\section*{Premises and conventions}

I derive the rate coefficient of the exchange $\mathrm{H+H_2\to H_2+H}$ in conventional transition-state theory, with its statistical factor, and the rate at which this exchange interconverts para- and ortho-hydrogen. I write $\beta=1/k_{\mathrm B}T$, call the atomic mass $m$, remove the motion of the centre of mass, and measure energies from the potential minimum of the separated atom and molecule. I use six premises.

\begin{enumerate}
\item[(P1)] The three nuclei move on one potential surface, which is symmetric under their permutations. The Hamiltonian does not contain the nuclear spins, and break-up into three atoms is excluded. The electronic doublet degeneracy is common to the reactants and the three-atom complex, so it cancels from the rate coefficients and I omit it.
\item[(P2)] For each choice of the middle atom there is one collinear saddle, with two equal bonds of length $d$ and height $V$. Exchange proceeds through these saddles.
\item[(P3)] Transmission is sharp. Each internal level of a saddle that lies below the total energy is crossed with unit probability and without return, and no level above the total energy is crossed.
\item[(P4)] Vibrations are harmonic and separate from rotation. The molecule is a quantum rigid rotor of bond length $r_0$, and the rotation of the saddle is treated classically in its partition function.
\item[(P5)] The gas is dilute and its nuclear spins are unpolarised. A heat bath maintains Boltzmann distributions of translation, of vibration, and of rotation within the even and within the odd values of the rotational quantum number $j$. The bath does not change the parity of $j$.
\item[(P6)] The protons are fermions of spin $1/2$, so the nuclear wave function, space and spin together, changes sign under a transposition.
\end{enumerate}

I first set (P6) aside and treat the atoms as labelled, with a Boltzmann distribution over all $j$. I define $k$ so that $k[\mathrm H]$ is the probability per unit time that a given molecule has one of its atoms, either one, replaced by an incoming atom. Afterwards I restore (P6) and express the conversion rates through this same $k$.

\section*{Scattering of labelled atoms}

There are three arrangements, which I number by the free atom: $1+(23)$, $2+(31)$ and $3+(12)$. At total energy $E$ let $|n\rangle$ be the open channels of arrangement 1, where $n$ collects the vibrational, rotational and orbital quantum numbers. Let $P$ be the transposition of atoms 2 and 3, and $C$ the cyclic permutation that carries arrangement 1 into 2, 2 into 3 and 3 into 1. Since $P$ reverses the molecular axis and leaves the position of the free atom unchanged,
\begin{equation}
P|n\rangle=(-1)^j|n\rangle,\qquad C^3=1,\qquad PC^{-1}P=C^{-2}.
\label{group}
\end{equation}
I take $C|n\rangle$ and $C^2|n\rangle$ as the channels of arrangements 2 and 3. By (P1) the scattering operator $S$ commutes with $P$ and $C$, so it is built from three blocks,
\begin{equation}
(M_l)_{n'n}=\langle n'|C^{-l}S|n\rangle,\qquad l=0,1,2.
\end{equation}
The block $M_0$ describes collisions without exchange, and $M_1$ and $M_2$ describe exchange into arrangements 2 and 3. Inserting Eq.~\eqref{group} and moving $P$ through $S$, I find
\begin{equation}
M_0=PM_0P,\qquad M_2=PM_1P.
\label{blocks}
\end{equation}
The diagonal blocks of $S^\dagger S=1$ and $SS^\dagger=1$ give
\begin{equation}
\sum_{l=0}^{2}M_l^\dagger M_l=1,\qquad \sum_{l=0}^{2}M_lM_l^\dagger=1.
\label{unitary}
\end{equation}

The eigenvalues of $M_1^\dagger M_1$ are the transmission probabilities from arrangement 1 to arrangement 2, and the saddle between these two is the one with atom 3 in the middle. Let its internal levels, counted from $V$, be $\epsilon_i$. The precise form of (P3) is that one eigenvalue equals 1 for each level below $E$ and the others vanish. Thus $M_1^\dagger M_1$ is a projector, with trace
\begin{equation}
N(E)=\mathrm{Tr}\,M_1^\dagger M_1=\sum_i\Theta(E-V-\epsilon_i),
\label{sharp}
\end{equation}
where $\Theta$ is the unit step.

\section*{The thermal rate for labelled atoms}

In one channel, the incoming radial states in a momentum interval $dp$ carry the flux $(p/\mu)\,dp/h=dE/h$ times their occupation, where $\mu=2m/3$ is the reduced mass of atom and molecule. Per unit concentration of each reactant the occupation is $e^{-\beta E}/Q$, with $Q$ the partition function of the reactant pair per unit volume. A process whose probability, summed over initial and final channels, is $W(E)$ therefore has the rate coefficient
\begin{equation}
k_W=\frac{1}{hQ}\int_0^\infty W(E)\,e^{-\beta E}\,dE.
\label{flux}
\end{equation}
For one saddle I put $W=N$. Each step in Eq.~\eqref{sharp} integrates to $k_{\mathrm B}T\,e^{-\beta(V+\epsilon_i)}$, so the coefficient for a single saddle is
\begin{equation}
k_s=\frac{k_{\mathrm B}T}{h}\,\frac{q^\ddagger}{q_R}\,e^{-\beta V},\qquad q^\ddagger=\sum_i e^{-\beta\epsilon_i}.
\label{single}
\end{equation}
Neither $q^\ddagger$ nor the reactant partition function $q_R$ contains a symmetry number, because all orientations of a labelled structure are distinct.

By (P4) the reactant function factorises:
\begin{equation}
q_R=\Phi\,q_0\,z,\qquad \Phi=\left(\frac{2\pi\mu k_{\mathrm B}T}{h^2}\right)^{3/2},\qquad
z=\sum_{j=0}^\infty(2j+1)\,e^{-yj(j+1)}.
\label{reactant}
\end{equation}
Here $y=\theta_r/T$, and the moment of inertia $mr_0^2/2$ gives $\theta_r=\hbar^2/(mr_0^2k_{\mathrm B})$. A vibration of wavenumber $\tilde\nu_a$ contributes the geometric series
\begin{equation}
q_a=\sum_{v=0}^\infty e^{-x_a(v+1/2)}=\frac{1}{2\sinh(x_a/2)},\qquad x_a=\beta hc\tilde\nu_a,
\end{equation}
and $a=0$ denotes the stretch of the molecule. A linear triatomic has four internal coordinates. At the saddle one of them is the reaction coordinate, which leaves a symmetric stretch ($a=s$) and a doubly degenerate bend ($a=b$). The moment of inertia of the saddle is $2md^2$, so
\begin{equation}
q^\ddagger=\frac{T}{\theta^\ddagger}\,q_s\,q_b^2,\qquad \theta^\ddagger=\frac{\hbar^2}{4md^2k_{\mathrm B}}.
\end{equation}

Exchange out of arrangement 1 has two outcomes, and Eq.~\eqref{blocks} gives $\mathrm{Tr}\,M_2^\dagger M_2=\mathrm{Tr}\,M_1^\dagger M_1$. The summed exchange probability is then $2N$, and
\begin{equation}
k=2k_s=2\,\frac{k_{\mathrm B}T}{h}\,\frac{T}{\theta^\ddagger\,\Phi\,z}\,
\frac{\sinh(x_0/2)}{4\sinh(x_s/2)\sinh^2(x_b/2)}\;e^{-\beta V}.
\label{rate}
\end{equation}
The statistical factor, which I define by $k=Lk_s$, is $L=2$.

\section*{Comparison with symmetry numbers}

Dividing each partition function in Eq.~\eqref{single} by its rotational symmetry number defines
\begin{equation}
k_\sigma=\frac{k_{\mathrm B}T}{h}\,\frac{q^\ddagger/\sigma^\ddagger}{q_R/\sigma_R}\,e^{-\beta V}=\frac{\sigma_R}{\sigma^\ddagger}\,k_s.
\label{sigma}
\end{equation}
For $\mathrm{H+H_2}$ both symmetry numbers are 2, so $k_\sigma=k_s=k/2$. To locate the missing factor I count labelled structures for a general reaction whose saddles are permutation images of one another.

Let $g$ be the number of permutations of identical nuclei. Those that can be undone by rotating a structure, or its separate fragments, form a subgroup of order $\sigma$. By the orbit--stabiliser theorem there are $g/\sigma_R$ labelled versions of the reactants and $g/\sigma^\ddagger$ of the saddle. Each saddle has two ends, one for each sign of the reaction coordinate, and I call $\eta$ the number of these that lie in a version of the reactants. Permutations carry any reactant version into any other, so each receives the same number $L$ of ends, and each end contributes $k_s$ to its rate. Counting the ends once by reactants and once by saddles gives
\begin{equation}
L\,\frac{g}{\sigma_R}=\eta\,\frac{g}{\sigma^\ddagger},\qquad\text{so}\qquad L=\eta\,\frac{\sigma_R}{\sigma^\ddagger},\qquad k=\eta\,k_\sigma.
\label{count}
\end{equation}
If a proper rotation of the saddle is equivalent to a permutation of identical nuclei and reverses the reaction coordinate, that permutation maps one end onto the other. The products are then a relabelled version of the reactants, $\eta=2$, and the rate for labelled atoms is twice the symmetry-number value.

For $\mathrm{H+H_2}$ I have $g=6$, with three arrangements and three saddles. At the saddle 1--3--2 the reaction coordinate is $s=r_{13}-r_{23}$, the difference of the two bond lengths. Turning this saddle end over end is equivalent to transposing atoms 1 and 2, which sends $s$ to $-s$. Hence $\eta=2$ and $L=2\cdot2/2=2$, in agreement with Eq.~\eqref{rate}. The same operation pairs each forward crossing with a backward one, so division by $\sigma^\ddagger=2$ is appropriate to the sum of both directions. The factor $k_{\mathrm B}T/h$ already counts a single direction, and Eq.~\eqref{sigma} thus halves the flux twice.

For $\mathrm{D+H_2\to DH+H}$ I have $g=2$, $\sigma_R=2$ and $\sigma^\ddagger=1$: there is one reactant version, and there are two saddles D--H--H, one for each hydrogen atom in the middle. The products differ from the reactants, so $\eta=1$ and $L=1\cdot2/1=2$. The two reactions have the same statistical factor, and on a common surface their rate coefficients differ through the masses in $q^\ddagger/q_R$.

\section*{Restoring the Pauli principle}

The three proton spins span eight states $|\chi\rangle$, which I classify by the total spin $I$ of the pair $(23)$. Two states have $I=0$ and six have $I=1$, the spin of the free atom included. The singlet is antisymmetric and the triplet symmetric, so $P|\chi\rangle=(-1)^{I+1}|\chi\rangle$. With Eq.~\eqref{group}, premise (P6) requires $j+I$ to be even. Para-hydrogen has $I=0$ and even $j$, and ortho-hydrogen has $I=1$ and odd $j$.

For such a pair $(n,\chi)$ I form
\begin{equation}
|\Psi_{n\chi}\rangle=\frac{1}{\sqrt3}\,(1+C+C^2)\,|n\rangle|\chi\rangle,
\end{equation}
where the permutations now act on space and spin together. This state is unchanged by $C$ and changes sign under $P$, so it is antisymmetric under all three transpositions. It is normalised because different arrangements are asymptotically orthogonal. The operator $1+C+C^2$ is Hermitian, commutes with $S$, and has a square equal to three times itself. Since $S$ does not act on the spins,
\begin{equation}
\langle\Psi_{n'\chi'}|S|\Psi_{n\chi}\rangle=\sum_{l=0}^{2}(M_l)_{n'n}\,\langle\chi'|C^{-l}|\chi\rangle.
\end{equation}

In a conversion both $j+j'$ and $I+I'$ are odd. The term $l=0$ vanishes because $\chi$ and $\chi'$ are orthogonal. Equation~\eqref{blocks} gives $(M_2)_{n'n}=-(M_1)_{n'n}$, and Eq.~\eqref{group} gives $\langle\chi'|C^{-2}|\chi\rangle=-\langle\chi'|C^{-1}|\chi\rangle$. The two signs cancel, so the two exchange terms are equal:
\begin{equation}
\langle\Psi_{n'\chi'}|S|\Psi_{n\chi}\rangle=2\,(M_1)_{n'n}\,\langle\chi'|C^{-1}|\chi\rangle.
\label{amplitude}
\end{equation}

To sum the square of this amplitude over spins, I use the singlet and triplet projectors $(1-P)/2$ and $(1+P)/2$. The operator $P'=C^{-1}PC$ is another transposition, and $PP'$ is a cyclic permutation. The trace of a permutation in spin space is the number of product states it leaves unchanged: 8 for the identity, 4 for a transposition and 2 for a cyclic permutation. For singlet to triplet this gives
\begin{equation}
\sum_{\chi,\chi'}\bigl|\langle\chi'|C^{-1}|\chi\rangle\bigr|^2=\frac14\,\mathrm{Tr}\,(1+P)(1-P')=\frac{8+4-4-2}{4}=\frac32.
\end{equation}
For triplet to singlet the two terms of size 4 change sign and the sum is again $3/2$. By Eq.~\eqref{amplitude}, the conversion probability summed over spins is, in either direction,
\begin{equation}
4\cdot\frac32\,\bigl|(M_1)_{n'n}\bigr|^2=6\,\bigl|(M_1)_{n'n}\bigr|^2.
\label{six}
\end{equation}

\section*{Division of the flux between even and odd $j$}

I still need the part of $N(E)$ that leads from rotational parity $\pi_i=(-1)^j$ to parity $\pi_f=(-1)^{j'}$. With the projectors $(1\pm P)/2$, now acting on the channels, it is
\begin{equation}
N_{\pi_f\pi_i}=\frac14\,\mathrm{Tr}\bigl[(1+\pi_fP)\,M_1\,(1+\pi_iP)\,M_1^\dagger\bigr].
\label{parts}
\end{equation}
Sharp transmission fixes this quantity. By (P3), $A=M_1^\dagger M_1$ is a projector, and by Eq.~\eqref{blocks} so is $M_2^\dagger M_2=PAP$. Equation~\eqref{unitary} implies $A+PAP\le1$. For a vector $|v\rangle$ with $A|v\rangle=|v\rangle$ this inequality reads $\langle v|PAP|v\rangle\le0$, and since $PAP$ is a projector it annihilates $|v\rangle$. Thus $PAPA=0$, and multiplication by $P$ gives $APA=0$.

The operator $M_1(1-A)$ vanishes, because its adjoint times itself is $(1-A)A(1-A)=0$. Therefore $M_1=M_1A$, and
\begin{equation}
M_1PM_1^\dagger=M_1\,APA\,M_1^\dagger=0.
\end{equation}
The operator $M_1M_1^\dagger$ is a projector too, and the same argument with the second relation in Eq.~\eqref{unitary} gives $M_1^\dagger PM_1=0$. When I expand Eq.~\eqref{parts}, each of the three terms containing $P$ is the trace of an expression with one of these vanishing products as a factor. What remains is
\begin{equation}
N_{\pi_f\pi_i}(E)=\frac14\,N(E)
\label{quarter}
\end{equation}
for each of the four combinations of parities, at every energy.

\section*{Conversion rates and relaxation}

I split the rotational sum into its even and odd parts, $z=z_e+z_o$, and define
\begin{equation}
\delta=\frac{z_e-z_o}{z},\qquad z_e=\frac{1+\delta}{2}\,z,\qquad z_o=\frac{1-\delta}{2}\,z.
\end{equation}
By (P5) each modification has its own Boltzmann distribution. With the spin states counted, the reactant partition functions are $2\Phi q_0z_e$ for an atom and a para molecule, and $6\Phi q_0z_o$ for an atom and an ortho molecule. Equations~\eqref{six} and \eqref{quarter} give $W=6N/4=3N/2$ in both directions. Equation~\eqref{single} says that $h^{-1}\int Ne^{-\beta E}dE=k_s\Phi q_0z$, and $k_s=k/2$. Substitution into Eq.~\eqref{flux} yields
\begin{equation}
k_{p\to o}=\frac32\,\frac{k}{2}\,\frac{z}{2z_e}=\frac{3k}{4(1+\delta)},\qquad
k_{o\to p}=\frac32\,\frac{k}{2}\,\frac{z}{6z_o}=\frac{k}{4(1-\delta)}.
\label{conversion}
\end{equation}
Their ratio is $3z_o/z_e$, the equilibrium ratio of ortho to para molecules, so detailed balance is satisfied.

Each exchange consumes one atom and releases one, so $[\mathrm H]$ and the total concentration of molecules stay constant. The para fraction $f$ obeys
\begin{equation}
\frac{df}{dt}=-k_{p\to o}[\mathrm H]\,f+k_{o\to p}[\mathrm H]\,(1-f).
\end{equation}
This linear equation has the solution
\begin{equation}
f(t)=f_{\mathrm{eq}}+\bigl[f(0)-f_{\mathrm{eq}}\bigr]e^{-t/\tau},
\end{equation}
in which Eq.~\eqref{conversion} gives
\begin{equation}
\frac1\tau=(k_{p\to o}+k_{o\to p})[\mathrm H]=\frac{1-\delta/2}{1-\delta^2}\,k[\mathrm H],\qquad
f_{\mathrm{eq}}=\frac{1+\delta}{4-2\delta}.
\label{relax}
\end{equation}

\section*{The high-temperature limit}

To find how $\delta$ depends on temperature I use $j(j+1)=(j+\frac12)^2-\frac14$ and write
\begin{equation}
z_e-z_o=e^{y/4}\sum_{j=-\infty}^{\infty}G\bigl(j+\tfrac12\bigr),\qquad G(\xi)=\xi\sin(\pi\xi)\,e^{-y\xi^2}.
\end{equation}
The function $G$ is smooth and decays as a Gaussian, so Poisson's summation formula applies and turns the sum into $\sum_{n}(-1)^n\int G(\xi)\cos(2\pi n\xi)\,d\xi$, over all integers $n$. The product of sine and cosine splits into sines with wave numbers $\kappa=(1\pm2n)\pi$, and each integral has the form
\begin{equation}
\int_{-\infty}^{\infty}\xi\sin(\kappa\xi)\,e^{-y\xi^2}d\xi=\frac{\sqrt\pi\,\kappa}{2y^{3/2}}\,e^{-\kappa^2/4y}.
\end{equation}
Collecting the terms with equal $|\kappa|$, I obtain
\begin{equation}
\delta=\frac{e^{y/4}}{z}\left(\frac{\pi}{y}\right)^{3/2}\sum_{n=0}^\infty(-1)^n(2n+1)\,e^{-\pi^2(2n+1)^2/4y}.
\label{delta}
\end{equation}
The ratio of the magnitudes of successive terms is at most $3e^{-2\pi^2/y}$, which is below 1 for $y\le1$. The alternating series then lies between zero and its first term. Since $z>1$, it follows that $0<\delta<(\pi/y)^{3/2}e^{y/4-\pi^2/4y}$, and $\delta$ vanishes faster than any power of $y$ as $y\to0$.

Under premises (P1)--(P6), and for $T\gg\theta_r$, Eqs.~\eqref{conversion} and \eqref{relax} therefore become
\begin{equation}
k_{p\to o}=\frac34\,k,\qquad k_{o\to p}=\frac14\,k,\qquad \frac1\tau=k[\mathrm H],\qquad f_{\mathrm{eq}}=\frac14.
\label{final}
\end{equation}
The coefficient that governs the relaxation is the labelled-atom coefficient $k=2k_\sigma$ of Eq.~\eqref{rate}, with $L=2$.

The conversion coefficients of Eq.~\eqref{conversion} and their sum, each divided by $k$, are plotted against temperature for $\theta_r=87.9$~K, which corresponds to an assumed bond length $r_0=0.74$~\AA. As $T$ rises above $\theta_r$ they settle at the limits $3/4$, $1/4$ and $1$ of Eq.~\eqref{final}, the sum approaching its limit from below. On cooling below $\theta_r$, where $\delta$ tends to 1, $k_{o\to p}$ overtakes $k_{p\to o}$ and the relaxation becomes faster than $k[\mathrm H]$.

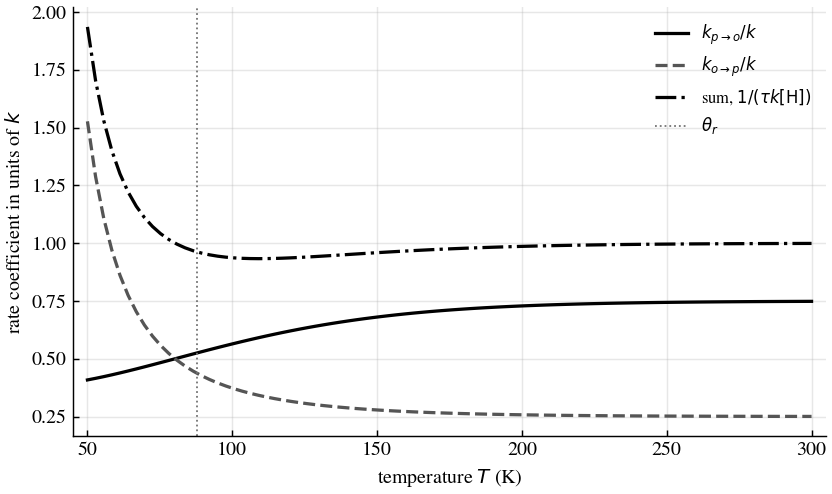

\section*{Numerical illustration}

I take initially pure para-hydrogen between $450$ and $1000$~K, with a classical barrier of $9.6$~kcal/mol, an atomic mass of $1.00783$~amu and an atom concentration of $1.0 \times 10^{14}$~cm$^{-3}$. The remaining parameters are assumed round values that define a model surface, and the results below belong to that model. For the molecule I assume $r_0=0.74$~\AA{} and $\tilde\nu_0=4400$~cm$^{-1}$. For the saddle I assume $d=0.93$~\AA, $\tilde\nu_s=2050$~cm$^{-1}$ and $\tilde\nu_b=900$~cm$^{-1}$.

These values give $\theta_r=87.9$~K and $\theta^\ddagger=13.9$~K. The barrier between the zero-point levels, $V+hc(\tilde\nu_s/2+\tilde\nu_b-\tilde\nu_0/2)$, is $8.81$~kcal/mol. I evaluate $\delta$ from Eq.~\eqref{delta}, $k$ from Eq.~\eqref{rate}, the conversion coefficients from Eq.~\eqref{conversion} and $\tau$ from Eq.~\eqref{relax}. The three rate coefficients are in cm$^3$\,s$^{-1}$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $\delta$ & $k$ & $k_{p\to o}$ & $k_{o\to p}$ & $\tau$ (s)\\
\hline
$450$ & $4.0 \times 10^{-5}$ & $6.62 \times 10^{-15}$ & $4.96 \times 10^{-15}$ & $1.66 \times 10^{-15}$ & $1.51$\\
$600$ & $7.0 \times 10^{-7}$ & $7.84 \times 10^{-14}$ & $5.88 \times 10^{-14}$ & $1.96 \times 10^{-14}$ & $0.127$\\
$800$ & $2.9 \times 10^{-9}$ & $5.41 \times 10^{-13}$ & $4.05 \times 10^{-13}$ & $1.35 \times 10^{-13}$ & $0.0185$\\
$1000$ & $1.2 \times 10^{-11}$ & $1.85 \times 10^{-12}$ & $1.39 \times 10^{-12}$ & $4.62 \times 10^{-13}$ & $0.00541$\\
\hline
\end{tabular}
\end{center}

Among these temperatures $\delta$ is largest at $450$~K. There $1/\tau$ falls short of the limit $k[\mathrm H]$ of Eq.~\eqref{final} by the fraction $2.0 \times 10^{-5}$, and the equilibrium para fraction is $0.25002$. At that temperature the ortho fraction initially grows at $k_{p\to o}[\mathrm H]=0.496$~s$^{-1}$, while the distance from equilibrium decays at $1/\tau=0.662$~s$^{-1}$. Putting $k_\sigma$ in place of $k$ would double each relaxation time in the table, giving $3.02$~s at $450$~K where the count with $L=2$ gives $1.51$~s.